# Sensitivity of the electron temperature in a one-zone discharge

## Model

The electron temperature $T_e$ and all energies are in volts, so the thermal energy is $eT_e$. The electron mass is $m$ and the ion mass is $M$.

The model has one zone, two states of the atom (ground state and singly charged ion) and one loss channel.

- A steady, quasi-neutral, electropositive plasma of uniform density $n$ fills a gap $L$ between two wide plates.
- The gas has the uniform density $n_g=p/k_BT_g$ at pressure $p$ and temperature $T_g$.
- Maxwellian electrons ionise ground-state atoms in a single step, with threshold $E_{iz}$.
- Cold ions leave at each plate with flux $hnu_B$, where $u_B=(eT_e/M)^{1/2}$ is the Bohm speed. There is no volume recombination.
- The edge-to-bulk density ratio $h$ is a fixed number.

The Maxwellian average of cross section times speed is

$$K_{iz}=\left(\frac{8e}{\pi m}\right)^{1/2}T_e^{-3/2}\int_{E_{iz}}^\infty\sigma(\varepsilon)\,\varepsilon\,\exp(-\varepsilon/T_e)\,d\varepsilon . \tag{1}$$

Above threshold, choose

$$\sigma(\varepsilon)=\sigma_0\,\frac{\sqrt{E_{iz}(\varepsilon-E_{iz})}}{\varepsilon}. \tag{2}$$

The factor $\varepsilon$ cancels in (1), and the integral equals $\tfrac12\sigma_0(\pi E_{iz})^{1/2}T_e^{3/2}\exp(-E_{iz}/T_e)$. The rate coefficient therefore has the Arrhenius form with a constant prefactor:

$$K_{iz}=K_0\exp(-E_{iz}/T_e),\qquad K_0=\sigma_0\left(\frac{2eE_{iz}}{m}\right)^{1/2}. \tag{3}$$

## Closed-form solution

Per unit plate area, creation balances loss: $K_{iz}n_gnL=2hnu_B$. The plasma density cancels, leaving

$$K_{iz}\,n_g\,d_{\rm eff}=u_B,\qquad d_{\rm eff}=\frac{L}{2h}. \tag{4}$$

For a vessel of volume $V$ with wall areas $A_j$ and fixed ratios $h_j$, the same balance holds with $d_{\rm eff}=V/\sum_jh_jA_j$.

Define

$$x=\frac{E_{iz}}{T_e},\qquad u_E=\left(\frac{eE_{iz}}{M}\right)^{1/2},\qquad \Lambda=\frac{K_0n_gd_{\rm eff}}{u_E}.$$

Since $u_B=u_E/\sqrt x$, equation (4) becomes

$$\ln\Lambda=x-\tfrac12\ln x . \tag{5}$$

The right side has its minimum at $x=1/2$. A steady state thus requires $\Lambda\ge\sqrt2\exp(1/2)$, which is 2.33. Above this value there are two roots. We take the one with $x>1/2$, that is $T_e<2E_{iz}$, where the ratio of ionisation to loss rises with $T_e$.

Rewrite (5) as $(-2x)\exp(-2x)=-2/\Lambda^2$. The Lambert function is defined by $W(z)\exp W(z)=z$, and $W_{-1}$ is its real branch with $W\le-1$. Hence

$$T_e=-\frac{2E_{iz}}{W_{-1}(-2/\Lambda^2)}. \tag{6}$$

## Logarithmic sensitivity

Hold $E_{iz}$ and $M$ fixed. Equation (5) gives $d\ln\Lambda=(x-\tfrac12)\,d\ln x$, and $d\ln x=-d\ln T_e$. Therefore

$$\boxed{S\equiv\frac{d\ln T_e}{d\ln(K_0n_gd_{\rm eff})}=-\frac{1}{E_{iz}/T_e-1/2}} \tag{7}$$

- $S$ is negative: more gas, a wider gap or a larger rate prefactor lowers $T_e$.
- A small relative error in $K_0$, $n_g$ or $d_{\rm eff}$ reaches $T_e$ multiplied by $S$. It is reduced in size when $x>3/2$.
- $|S|=(T_e/E_{iz})/(1-T_e/2E_{iz})$, so the reduction factor approaches $T_e/E_{iz}$ for large $x$.

Now let every parameter vary. From $T_e=E_{iz}/x$ we have $d\ln T_e=d\ln E_{iz}+S\,d\ln\Lambda$. Inserting the definition of $\Lambda$ gives

$$d\ln T_e=S\,d\ln\frac{K_0\,p\,L}{h\,T_g}+\frac S2\,d\ln M+\frac{x}{x-1/2}\,d\ln E_{iz}. \tag{8}$$

The last coefficient exceeds one, so an error in the threshold at fixed $K_0$ is amplified. If $\sigma_0$ is held fixed instead, $\Lambda=\sigma_0n_gd_{\rm eff}(2M/m)^{1/2}$ does not contain $E_{iz}$, and $T_e$ is proportional to $E_{iz}$. The reduction of rate errors thus applies to the prefactor and not to the threshold.

## Numbers for a model process gas

Take an etch reactor with a gap of 5 cm, filled at 1 Pa and 300 K. The assumed parameters are $E_{iz}$ = 15 V, $\sigma_0$ = 2 Å², $M$ = 40 amu and $h$ = 0.4. All results below belong to this model gas.

| Quantity | Value |
|---|---|
| $n_g$ | 2.41 × 10²⁰ m⁻³ |
| $d_{\rm eff}$ | 6.25 cm |
| $K_0$ | 4.59 × 10⁻¹⁴ m³/s |
| $u_E$ | 6.02 km/s |
| $\Lambda$ | 115 |
| $x$ | 5.61 |
| $T_e$, from (6) | 2.67 V |
| $S$, from (7) | −0.196 |

The estimate $T_e/E_{iz}$ for $|S|$ is 0.178. In (8), the coefficient of the ion mass is −0.0979 and that of the threshold is 1.10.

### A finite density error

Replace $n_g$ by $rn_g$. The new temperature $T_e'=E_{iz}/x'$ follows from (6) with $\Lambda$ replaced by $r\Lambda$, provided the root still exists. Treating $S$ as constant would give $T_e'/T_e=r^S$.

A bound follows from (5). The slope $dx/d\ln\Lambda=x/(x-\tfrac12)$ falls as $x$ grows, so $x$ is concave in $\ln\Lambda$ and lies below its tangent: $x'\le x(1-S\ln r)$. Hence

$$\frac{T_e'}{T_e}\ge\frac{1}{1-S\ln r}. \tag{9}$$

The last three columns give the change of $T_e$ in percent.

| $r$ | $T_e'$ (V) | Closed form (6) | Bound (9) | Power law $r^S$ |
|---|---|---|---|---|
| 0.70 | 2.88 | 7.53 | 7.50 | 7.23 |
| 1.3 | 2.54 | -4.87 | -4.88 | -5.01 |
| 2 | 2.36 | -11.88 | -11.95 | -12.69 |

A gas density 30 percent too high lowers the computed temperature by 4.9 percent. A density too low by the same percentage raises it by 7.5 percent.

The temperature falls only slowly as the gas density rises, and the bound (9) follows the closed form (6) from below more closely than the power law does. The plot shows $T_e'$ against $r$ on a logarithmic axis, with all other parameters of the model gas held fixed. The three curves touch at $r=1$, where $T_e$ = 2.67 V, and separate most at low density, where $|S|$ grows beyond its operating value of 0.196.

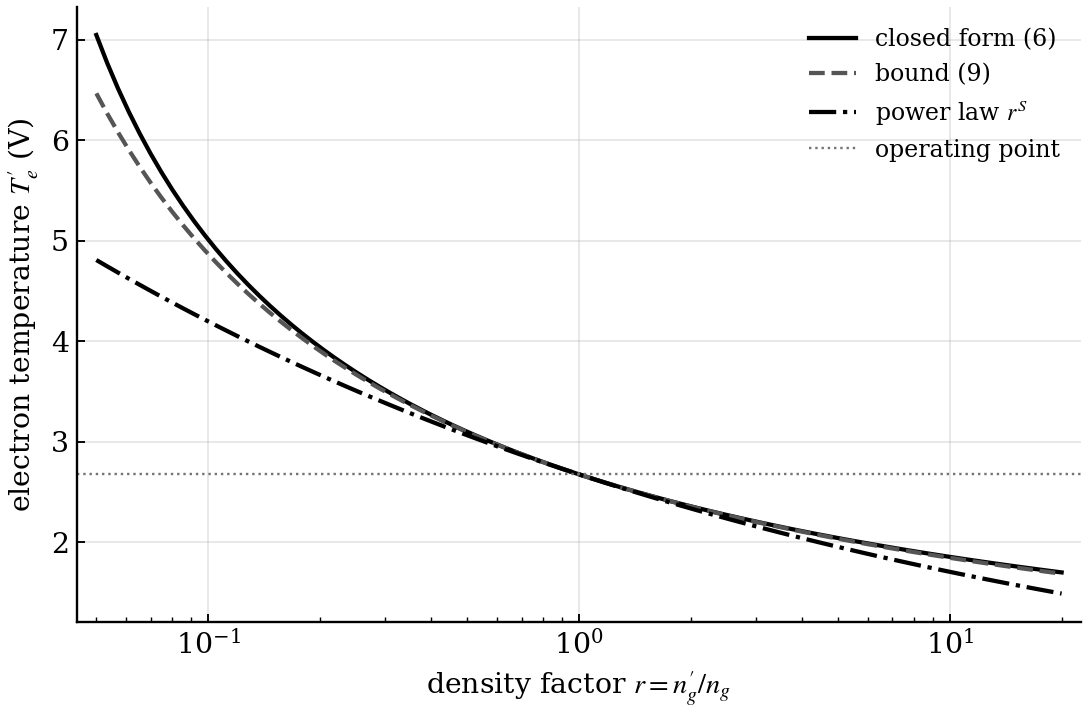

The same error in $K_0$ shifts $T_e$ by the same amount. In that case $n_gd_{\rm eff}$ is unchanged, so by (4) the operating rate coefficient $K_{iz}$ changes by the factor $(T_e'/T_e)^{1/2}$. Raising $K_0$ by 30 percent therefore *lowers* $K_{iz}$ by 2.5 percent.

### The inverse problem

If the gas density is inferred from a temperature reading, small errors are multiplied by $1/S$, here −5.11. For a reading $sT_e$ in place of $T_e$, equation (5) gives

$$\frac{n_g'}{n_g}=\sqrt s\,\exp\left[x\left(\frac1s-1\right)\right]. \tag{10}$$

A reading 5 percent too high yields a density 21.6 percent too low.

## Comparison with a general cross section

Keep the other premises and replace (2) by $\sigma=\sigma_0f(\varepsilon)$. The shape $f$ is non-negative, vanishes below $E_{iz}$ and makes the integrals below converge. Equations (1) and (4) give

$$\sigma_0n_gd_{\rm eff}\left(\frac{8M}{\pi m}\right)^{1/2}\frac{J(T_e)}{T_e^2}=1,\qquad J=\int_{E_{iz}}^\infty f\,\varepsilon\exp(-\varepsilon/T_e)\,d\varepsilon .$$

Differentiating under the integral gives $d\ln J/d\ln T_e=\langle\varepsilon\rangle/T_e$, where

$$\langle\varepsilon\rangle=\frac1J\int_{E_{iz}}^\infty f\,\varepsilon^2\exp(-\varepsilon/T_e)\,d\varepsilon$$

is the mean incident energy of the electrons that ionise. At fixed shape and ion mass,

$$S=\frac{d\ln T_e}{d\ln(\sigma_0n_gd_{\rm eff})}=-\frac{1}{\langle\varepsilon\rangle/T_e-2}. \tag{11}$$

For the cross section (2), $\langle\varepsilon\rangle=E_{iz}+\tfrac32T_e$, and (11) reduces to (7). For any admitted shape $\langle\varepsilon\rangle\ge E_{iz}$, so

$$|S|\le\frac1{x-2}\qquad(x>2). \tag{12}$$

The table evaluates (11) for four shapes. Each is scaled to give the same operating point, $x$ = 5.61.

| Shape above threshold | $\langle\varepsilon\rangle/T_e-2$ | $S$ |
|---|---|---|
| Peak of vanishing width at $E_{iz}$ | $x-2$ | −0.277 |
| Constant | $x-1+1/(x+1)$ | −0.210 |
| Arrhenius model (2) | $x-1/2$ | −0.196 |
| Linear in $\varepsilon-E_{iz}$ | $x+2/(x+2)$ | −0.170 |

In all four cases $xS\to-1$ as $x\to\infty$. The leading factor $T_e/E_{iz}$ is common to them, while the offset $1/2$ in (7) belongs to the Arrhenius form.

Finally, relax the premise of fixed $h$ to $h\propto(n_gL)^{-\eta}$, independent of $T_e$. Then $n_gd_{\rm eff}\propto(n_gL)^{1+\eta}$. The sensitivity to gas density or gap becomes $(1+\eta)S$, and that to $K_0$ remains $S$. With an assumed $\eta$ = 0.5, the Arrhenius model at the same operating point has $d\ln T_e/d\ln n_g$ = −0.294.